# How the levels of a circular quantum dot respond to size, mass and wall

Model a dot in a two-dimensional semiconductor channel as one electron in a flat-bottomed disc of radius $R$ = 20 nm, with an assumed isotropic effective mass $\mu$ = 0.2 $m_e$. At the wall,

$$\psi+\lambda\,\partial_r\psi=0 .$$

The length $\lambda=0$ gives a Dirichlet wall and $\lambda\to\infty$ a Neumann wall.

**Question.** Starting from a Dirichlet wall, how far do the levels move, and in which direction, when we

1. enlarge the radius by 0.5 nm,
2. raise the mass by 10%,
3. soften the wall to an assumed $\lambda$ = 0.5 nm,
4. switch to a Neumann wall?

## The quantisation rule

With wavenumber $k$ and $x=kR$, the energy is $E=\hbar^2x^2/(2\mu R^2)$. Keller–Rubinow quantisation requires a single-valued wave on each torus of classical orbits. The angular loop gives angular momentum $\hbar m$ with integer $m$; since $\pm m$ are degenerate, take $m\ge0$.

The radial wavenumber $q=\sqrt{k^2-m^2/r^2}$ vanishes at the caustic $r=m/k$, the circle the orbits touch. The phase from caustic to wall is

$$S(x)=\int_{m/k}^{R}q\,dr=w-m\arccos\frac{m}{x},\qquad w=\sqrt{x^2-m^2}.$$

The Airy connection formula gives $\psi\propto(rq)^{-1/2}\cos\left(\int_{m/k}^r q\,dr'-\pi/4\right)$; for $m=0$ this is the large-argument form of the Bessel function $J_0$. Our semiclassical premise is a slowly varying amplitude, so we differentiate the cosine alone. The wall condition becomes $\cot(S-\pi/4)=\lambda w/R$, or

$$S(x)=\pi\left(n+\tfrac34\right)-\arctan\frac{\lambda w}{R},\qquad n=0,1,2,\dots$$

Thus $S=\pi(n+\gamma)$, with $\gamma=3/4$ for Dirichlet and $\gamma=1/4$ for Neumann walls.

For whispering-gallery states, $x-m\ll m$, expansion gives $S\simeq\tfrac23\sqrt{2/m}\,(x-m)^{3/2}$, so

$$kR\simeq m+\left(\frac m2\right)^{1/3}\left[\frac{3\pi}{2}(n+\gamma)\right]^{2/3}.$$

## Prediction by reasoning

Because $dS/dx=w/x>0$, a smaller phase means a lower level. To first order,

$$\frac{\delta E}{E}=-\frac{2\,\delta R}{R}-\frac{\delta\mu}{\mu}+\frac{2\,\delta S}{w}.$$

1. **Radius.** The Dirichlet rule fixes $x$, so every level falls by the fraction $2\,\delta R/R$.
2. **Mass.** Again $x$ is fixed, and every level falls by $\delta\mu/\mu$.
3. **Soft wall.** For $\lambda w/R\ll1$, $\delta S=-\lambda w/R$. The factor $w$ cancels, leaving $\delta E/E=-2\lambda/R$, as if the radius had grown by $\lambda$.
4. **Neumann wall.** Now $\delta S=-\pi/2$, giving the linear estimate $-\pi/w$. At equal energy, the state with larger $m$ has smaller $w$ and falls further.

## Calculation

Compare a radial state A, $(n,m)=(3,0)$, with a circulating state B, $(0,8)$. The Dirichlet rule puts them at 66.1 and 70.7 meV, with the caustic of B at 13.1 nm.

The table lists the model's energy changes in percent. It compares the linear estimate, the full rule, and the wave solution $J_m(kr)$, whose levels obey $J_m(x)+(\lambda/R)\,xJ_m'(x)=0$.

| Change | State | Linear | Full rule | Wave solution |
|---|---|---|---|---|
| Radius | A, B | -5.00 | -4.82 | -4.82 |
| Mass | A, B | -10.00 | -9.09 | -9.09 |
| Soft wall | A | -5.00 | -4.70 | -4.75 |
| Soft wall | B | -5.00 | -4.70 | -4.80 |
| Neumann | A | -26.7 | -24.9 | -25.6 |
| Neumann | B | -34.2 | -34.2 | -37.7 |

All four changes lower both levels. To first order, radius, mass and slight softening rescale the spectrum uniformly, so level energies cannot distinguish them. The Neumann wall changes the order: B starts above A and ends below it.

The two levels cross at a wall length of several nanometres, somewhat earlier in the wave solution than in the full rule. The plot follows both energies against $\lambda$, from a nearly Dirichlet to a nearly Neumann wall, at fixed $R$ = 20 nm and $\mu$ = 0.2 $m_e$. At small $\lambda$ the levels fall together and the rule stays close to the wave solution; toward the Neumann limit it lies too high, most visibly for B.

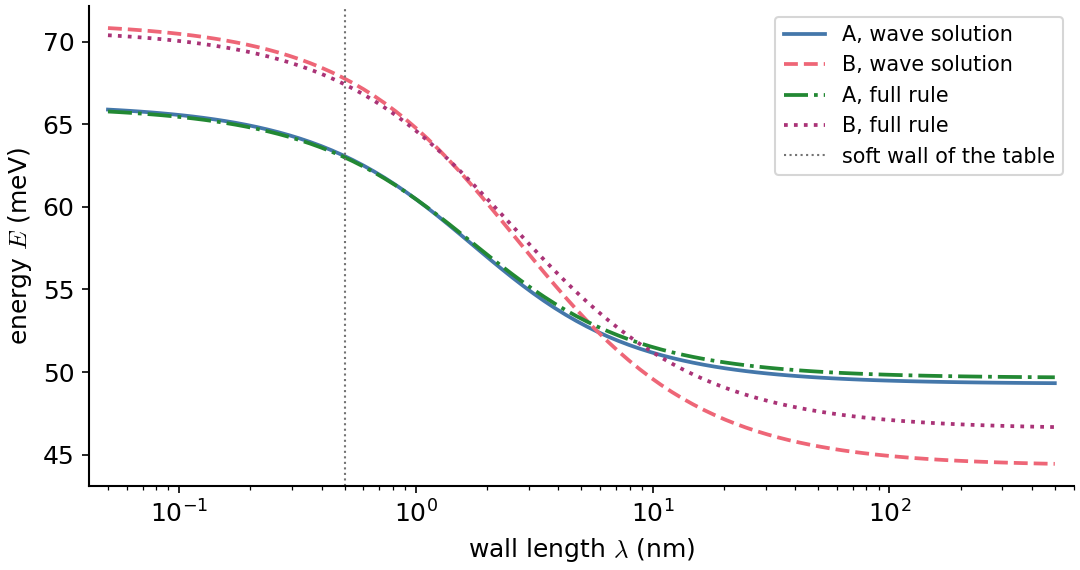

